**Student:** I have the energy of an iron oxide from GGA+U, and the energies of iron metal and O$_2$ from plain GGA. They come from two different functionals. What entitles me to subtract them?

**Lecturer:** A model of their errors, with two constants fixed by measured enthalpies. One constant corrects the O$_2$ reference and the other the metal reference. We shall state the model, derive both constants, and find which reactions each one affects.

## Conventions and premises

**Lecturer:** GGA is a generalized gradient approximation. GGA+U is the same functional with a Hubbard term on the $d$ shell of a transition metal M. For an amount $\mathrm{M}_x\mathrm{O}_y$ of oxide, the raw formation enthalpy is

$$\Delta H^{\rm raw}=E(\mathrm{M}_x\mathrm{O}_y)-xE(\mathrm M)-\frac y2E(\mathrm O_2),\tag{1}$$

where $E$ is a calculated energy and $E(\mathrm M)$ is taken per atom of the metal. Negative values mean exothermic formation. The measured reference value $\Delta H^{\rm ref}$ is the same combination of the true enthalpies $H$, all at one temperature and pressure. I define the error of each substance as $\varepsilon=E-H$.

**Student:** But $E$ is an electronic energy at fixed nuclei, while $H$ contains nuclear motion and a $pV$ term.

**Lecturer:** By that definition, those omissions are part of $\varepsilon$. The fitted constants therefore belong to the temperature and pressure of the reference data. There are four premises.

1. O$_2$, the elemental metals and the oxides of simple metals A, meaning metals that receive no Hubbard term, are computed in GGA. Every oxide of M is computed in GGA+U, with one value of $U$ and one definition of the local orbitals. All other settings are common to all calculations.
2. The error of a simple-metal oxide is $\varepsilon(\mathrm A_x\mathrm O_y)=x\varepsilon_{\rm A}+y\varepsilon_{\rm O}+\eta$. Here $\varepsilon_{\rm A}$ is also the error per atom of elemental A, $\varepsilon_{\rm O}$ is common to all the oxides, and $\eta$ is a remainder specific to the compound.
3. The error of an oxide of M is $\varepsilon(\mathrm M_x\mathrm O_y)=x\varepsilon_{\rm M}^{U}+y\varepsilon_{\rm O}+\eta$, with the same $\varepsilon_{\rm O}$. Elemental M has the error $\varepsilon_{\rm M}^{0}$ per atom, which may differ from $\varepsilon_{\rm M}^{U}$.
4. The remainders are treated as scatter about zero, and the constants are estimated by least squares. Equal weights go to the simple-metal oxides taken per O$_2$, and to the oxides of M taken per atom.

The results apply to a set of phases for which these premises are adopted.

## The oxygen correction

**Lecturer:** Apply Eq. (1) to a simple-metal oxide and subtract the reference value. The true enthalpies cancel and leave the errors:

$$\Delta H^{\rm raw}-\Delta H^{\rm ref}=(x\varepsilon_{\rm A}+y\varepsilon_{\rm O}+\eta)-x\varepsilon_{\rm A}-\frac y2\varepsilon_{\rm O_2}=\frac y2\delta_0+\eta,\tag{2}$$

with $\delta_0=2\varepsilon_{\rm O}-\varepsilon_{\rm O_2}$. The metal has dropped out. Divide by $y/2$, the number of O$_2$ molecules consumed. For oxide $j$ the offset per O$_2$ is

$$d_j=\frac{2}{y_j}\left(\Delta H_j^{\rm raw}-\Delta H_j^{\rm ref}\right)=\delta_0+\frac{2\eta_j}{y_j}.$$

Calculated against measured enthalpies per O$_2$ thus scatter about a line of slope one and intercept $\delta_0$. For $N$ such oxides, minimize $\sum_j(d_j-\delta)^2$ with respect to $\delta$. The first derivative is $-2\sum_j(d_j-\delta)$ and the second is $2N>0$, so the minimum lies at

$$\boxed{\delta=\frac1N\sum_{j=1}^N d_j,\qquad E^{\rm corr}(\mathrm O_2)=E(\mathrm O_2)+\delta.}\tag{3}$$

**Student:** I distrust that plus sign. If the calculated enthalpies are too high, why do you add energy?

**Lecturer:** Because O$_2$ is a reactant. It enters Eq. (1) with the coefficient $-y/2$, so raising its energy by $\delta$ lowers the formation enthalpy by $y\delta/2$. That removes the systematic term of Eq. (2).

**Student:** Then $\delta_0$ is the error in the binding of the molecule. I could get it from the dissociation energy and skip the oxides.

**Lecturer:** Let $\varepsilon_{\rm at}$ be the error of a free oxygen atom. The error of the dissociation energy is $2\varepsilon_{\rm at}-\varepsilon_{\rm O_2}$, and $\delta_0$ exceeds it by $2(\varepsilon_{\rm O}-\varepsilon_{\rm at})$. No premise makes the error of oxygen in an oxide equal to that of the free atom. The fit measures the error of turning the molecule into two oxide oxygens, and booking all of it on the molecule is a convention.

## Why the metal needs its own shift

**Student:** In premise 2 the metal has the same error in the element and in the oxide. Why do you give that up in premise 3?

**Lecturer:** Because the oxide now carries an energy term that the element lacks. Take the Hubbard term in the rotationally invariant form with one effective parameter $U>0$:

$$E_U=\frac U2\sum_{I,\sigma}\mathrm{Tr}\left[n^{I\sigma}\left(1-n^{I\sigma}\right)\right]=\frac U2\sum_{I,\sigma,m}\lambda_{I\sigma m}\left(1-\lambda_{I\sigma m}\right).$$

Here $n^{I\sigma}$ is the occupation matrix of five orthonormal $d$ orbitals on site $I$ for spin $\sigma$. Its eigenvalues $\lambda_{I\sigma m}$ lie between 0 and 1.

Hold the geometry and the local orbitals fixed, and suppose that the minimizing state varies smoothly with $U$. The energy is stationary in that state, so by the Hellmann–Feynman theorem $dE/dU$ equals the explicit derivative $\frac12\sum\lambda(1-\lambda)$. Integration from zero gives

$$E(U)-E(0)=x\,s,\qquad s=\frac12\int_0^U\Big\langle\sum_{\sigma,m}\lambda(1-\lambda)\Big\rangle\,dU',\tag{4}$$

where the brackets average over the metal sites. Each of the ten terms lies between 0 and $1/4$, so $0\le s\le 5U/4$. The oxide acquires the energy $s$ per metal atom, and the GGA metal acquires nothing. Equation (1) therefore contains an uncompensated term $xs$.

**Student:** But $s$ depends on the occupations. Nothing in Eq. (4) makes it the same for divalent and trivalent iron.

**Lecturer:** That is why premise 3 is a premise. It concerns the whole error of the oxide, which is its GGA error plus $xs$. The part per metal atom that the oxides share is $\varepsilon_{\rm M}^U$. Whatever the two additive terms fail to describe goes into $\eta$.

## The least-squares shift

**Lecturer:** Take $n$ oxides of M, labelled $i$. Apply the oxygen correction, with $\delta$ now held fixed, and define the residual

$$r_i=\Delta H_i^{\rm raw}-\frac{y_i}{2}\delta-\Delta H_i^{\rm ref}.\tag{5}$$

Premise 3 gives

$$\Delta H_i^{\rm raw}-\Delta H_i^{\rm ref}=x_i\varepsilon_{\rm M}^U+y_i\varepsilon_{\rm O}+\eta_i-x_i\varepsilon_{\rm M}^0-\frac{y_i}{2}\varepsilon_{\rm O_2}.$$

With $\Delta_0=\varepsilon_{\rm M}^U-\varepsilon_{\rm M}^0$, the residual becomes

$$r_i=x_i\Delta_0+\frac{y_i}{2}(\delta_0-\delta)+\eta_i.\tag{6}$$

For $\delta=\delta_0$ the systematic part is proportional to $x_i$, so we fit a line through the origin. The sum of squares and its derivative are

$$S(\Delta)=\sum_i(r_i-x_i\Delta)^2,\qquad \frac{dS}{d\Delta}=-2\sum_i x_ir_i+2\Delta\sum_i x_i^2 .$$

The derivative vanishes at $\Delta=\Delta E_{\rm M}$, which defines the correction:

$$\boxed{\Delta E_{\rm M}=\frac{\sum_i x_ir_i}{\sum_i x_i^2},\qquad E^{\rm corr}(\mathrm M_x\mathrm O_y)=E(\mathrm M_x\mathrm O_y)-x\,\Delta E_{\rm M}.}\tag{7}$$

The leftovers $e_i=r_i-x_i\Delta E_{\rm M}$ then obey $\sum_i x_ie_i=0$. Write $r_i-x_i\Delta=e_i-x_i(\Delta-\Delta E_{\rm M})$, square and sum. The cross term vanishes by that relation, leaving

$$S(\Delta)=\sum_i e_i^2+(\Delta-\Delta E_{\rm M})^2\sum_i x_i^2 ,$$

so the minimum is unique. With both corrections, Eq. (1) becomes

$$\Delta H_i^{\rm corr}=\Delta H_i^{\rm raw}-\frac{y_i}{2}\delta-x_i\Delta E_{\rm M}=\Delta H_i^{\rm ref}+e_i.\tag{8}$$

**Student:** Your answer depends on how I write the formula. If I write Fe$_2$O$_2$ for FeO, both $x_i$ and $r_i$ double, and that oxide counts four times as much.

**Lecturer:** It does. Equation (7) can be written

$$\Delta E_{\rm M}=\frac{\sum_i x_i^2\,(r_i/x_i)}{\sum_i x_i^2}.$$

This is a weighted mean of the shifts $r_i/x_i$ that the oxides would demand one at a time. Rescaling a formula leaves $r_i/x_i$ unchanged and changes its weight. For any normalization, $\Delta E_{\rm M}$ therefore lies between the smallest and the largest $r_i/x_i$. Premise 4 fixes the weights by requiring $x_i+y_i=1$ in the fit. Once fitted, the correction is proportional to the amount of substance and can be applied per formula unit.

**Student:** Suppose your $\delta$ is wrong. Does that not contaminate the metal shift?

**Lecturer:** Insert Eq. (6) into Eq. (7):

$$\Delta E_{\rm M}=\Delta_0-\kappa\,(\delta-\delta_0)+\frac{\sum_i x_i\eta_i}{\sum_i x_i^2},\qquad \kappa=\frac{\sum_i x_iy_i}{2\sum_i x_i^2}.\tag{9}$$

An excess in $\delta$ lowers $\Delta E_{\rm M}$ by $\kappa$ times that excess. A fitted metal shift thus belongs with the oxygen correction used in its fit. Since the oxide energies depend on $U$ through Eq. (4), it also belongs with that $U$.

**Student:** Why not compute the metal with the same $U$ and be done with it?

**Lecturer:** That changes $E(\mathrm M)$ by some amount $C$, and no premise says that $C$ equals $\Delta_0$. Each $r_i$ changes by $-x_iC$, so Eq. (7) changes $\Delta E_{\rm M}$ by $-C$. In Eq. (8) the first term changes by $-x_iC$ and the last by $+x_iC$. The corrected formation enthalpies stay the same: the fit has replaced the calculated metal reference by one tied to the measured data.

## What cancels in a reaction

**Student:** Then every reaction energy I compute contains your fitted metal shift.

**Lecturer:** Take a balanced reaction with coefficients $\nu_k$, positive for products and negative for reactants. Its raw energy is $Q^{\rm raw}=\sum_k\nu_kE_k$. Equations (3) and (7) give

$$Q^{\rm corr}=Q^{\rm raw}+\nu_{\rm O_2}\delta-\Delta E_{\rm M}\sum_{k\in +U}\nu_kx_k ,$$

where the last sum runs over the GGA+U phases. By premise 1, an atom of M is either in one of those phases or in the elemental metal, whose coefficient I call $\nu_{\rm M}$. Conservation of M reads $\sum_{k\in+U}\nu_kx_k+\nu_{\rm M}=0$. Hence

$$\boxed{Q^{\rm corr}=Q^{\rm raw}+\nu_{\rm O_2}\,\delta+\nu_{\rm M}\,\Delta E_{\rm M}.}\tag{10}$$

If M stays in GGA+U phases, $\nu_{\rm M}=0$ and the metal shift cancels, whatever its value. If no O$_2$ is consumed or released either, both corrections cancel.

Equation (10) also shows that the bookkeeping is free. Raising the metal by $\Delta E_{\rm M}$ per atom gives the same $Q^{\rm corr}$ as lowering its oxides. Likewise, conservation of oxygen reads $\sum_{\rm oxides}\nu_ky_k=-2\nu_{\rm O_2}$. Lowering every oxide by $\delta/2$ per oxygen atom therefore contributes the same $\nu_{\rm O_2}\delta$ as raising the molecule.

**Student:** It still looks circular. You fit to measured enthalpies and then agree with them.

**Lecturer:** We fitted one number to $n$ oxides. For a reaction among these oxides, the metal and O$_2$, Eq. (8) and conservation of M give

$$Q^{\rm corr}-Q^{\rm ref}=\sum_i\nu_ie_i=\sum_i\nu_ir_i+\nu_{\rm M}\Delta E_{\rm M},\tag{11}$$

with $e_i$ and $r_i$ scaled to the amounts that the $\nu_i$ count. The condition $\nu_{\rm M}=0$ is one linear constraint on the $n$ oxide coefficients, and O$_2$ balances the oxygen. That leaves $n-1$ independent reactions whose errors no choice of $\Delta E_{\rm M}$ can alter. They test the calculation independently of the metal fit.

## A numerical illustration

**Student:** Show me that for FeO, Fe$_3$O$_4$ and Fe$_2$O$_3$.

**Lecturer:** Take a model with those three compositions. All its raw and reference enthalpies are assumed round parameters, so the results belong to the model and not to real iron oxides or to a particular functional. We begin with three model simple-metal oxides, in eV per O$_2$.

| Oxide $j$ | Raw (assumed) | Reference (assumed) | $d_j$ |
|---|---|---|---|
| 1 | −10.6 | −12.0 | 1.40 |
| 2 | −9.7 | −11.0 | 1.30 |
| 3 | −6.5 | −8.0 | 1.50 |

Equation (3) gives $\delta$ = 1.40 eV per O$_2$.

For the iron oxides, the assumed enthalpies are listed per formula unit. We divide them by 2, 7 and 5 atoms respectively before using Eq. (5), so that $y_i=1-x_i$.

| Oxide | Raw (eV, assumed) | Reference (eV, assumed) | $x_i$ | $r_i$ (eV per atom) | $r_i/x_i$ (eV) |
|---|---|---|---|---|---|
| FeO | 0.30 | −2.8 | 1/2 | 1.200 | 2.400 |
| Fe$_3$O$_4$ | −1.35 | −11.6 | 3/7 | 1.064 | 2.483 |
| Fe$_2$O$_3$ | −1.45 | −8.5 | 2/5 | 0.990 | 2.475 |

The sums are $\sum_i x_ir_i$ = 1.452 eV and $\sum_i x_i^2$ = 0.5937. Equation (7) then gives $\Delta E_{\rm Fe}$ = 2.446 eV per iron atom. Weighting per formula unit would give 2.475 eV, and both values lie within the range of the last column. The sensitivity in Eq. (9) is $\kappa$ = 0.619.

The leftovers $e_i$ are -23.0, 16.0 and 11.6 meV per atom, in the order of the table. The root-mean-square error per atom is 1.48 eV for the raw enthalpies, 1.09 eV after the oxygen correction, and 0.0175 eV after both.

**Student:** Could the leftover of FeO be the $pV$ term that its electronic energy lacks?

**Lecturer:** The compiled lattice constant of rock-salt FeO is $a$ = 4.334 Å (Kolorenč 2008), and the cubic cell holds four formula units. At 1 atm, $pa^3/4$ = 1.3 × 10⁻⁵ eV per formula unit. That is less than a thousandth of the magnitude of the model's leftover, 0.046 eV per formula unit.

Now apply Eq. (10). The energies are in eV per reaction as written.

| Reaction | $\nu_{\rm O_2}$ | $\nu_{\rm Fe}$ | Raw | With $\delta$ | With both | Reference |
|---|---|---|---|---|---|---|
| 2 Fe + O$_2$ → 2 FeO | −1 | −2 | 0.60 | -0.80 | -5.69 | -5.60 |
| 4 FeO → Fe + Fe$_3$O$_4$ | 0 | 1 | -2.55 | -2.55 | -0.10 | -0.40 |
| 6 FeO + O$_2$ → 2 Fe$_3$O$_4$ | −1 | 0 | -4.50 | -5.90 | -5.90 | -6.40 |
| 4 Fe$_3$O$_4$ + O$_2$ → 6 Fe$_2$O$_3$ | −1 | 0 | -3.30 | -4.70 | -4.70 | -4.60 |
| FeO + Fe$_2$O$_3$ → Fe$_3$O$_4$ | 0 | 0 | -0.20 | -0.20 | -0.20 | -0.30 |

**Student:** So the raw numbers make the formation of FeO endothermic, and the corrections reverse that sign. But the third reaction still misses its reference by 0.50 eV.

**Lecturer:** That is Eq. (11) with $\nu_{\rm Fe}=0$. The third and fourth reactions are the two independent ones that the metal shift cannot change. The fifth is one sixth of their difference, in which the oxygen correction cancels as well. The metal shift acts in the first two, where iron passes between the GGA metal and the GGA+U oxides. It reduces the magnitude of the error from 4.80 to 0.09 eV in the first reaction, and from 2.15 to 0.30 eV in the second.

Compare the errors of the two reactions that involve the metal with those of the two that do not, plotted against a trial shift $\Delta$ in place of $\Delta E_{\rm Fe}$, with $\delta$ held at 1.40 eV. Each line has the slope $\nu_{\rm Fe}$, so the third and fourth reactions stay at 0.50 and -0.10 eV whatever the shift. The errors of the first and second vanish at different shifts, 2.40 and 2.15 eV, so no single value removes both, and the fitted 2.446 eV leaves an error in each.

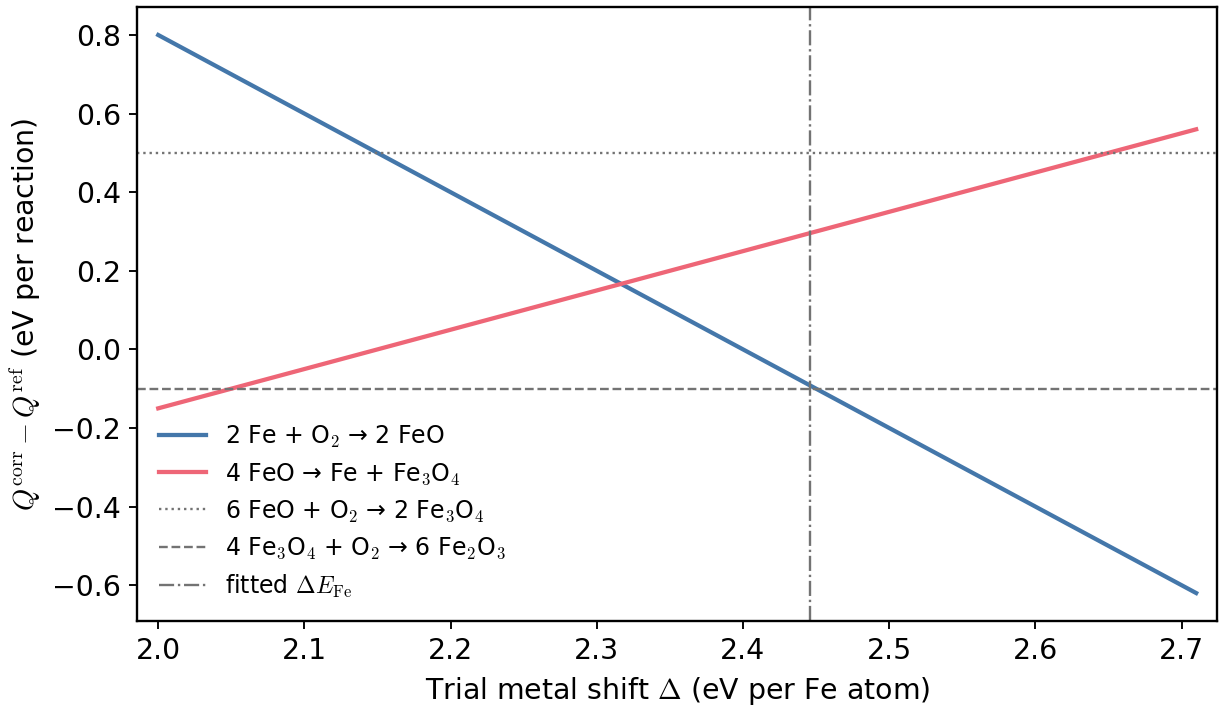

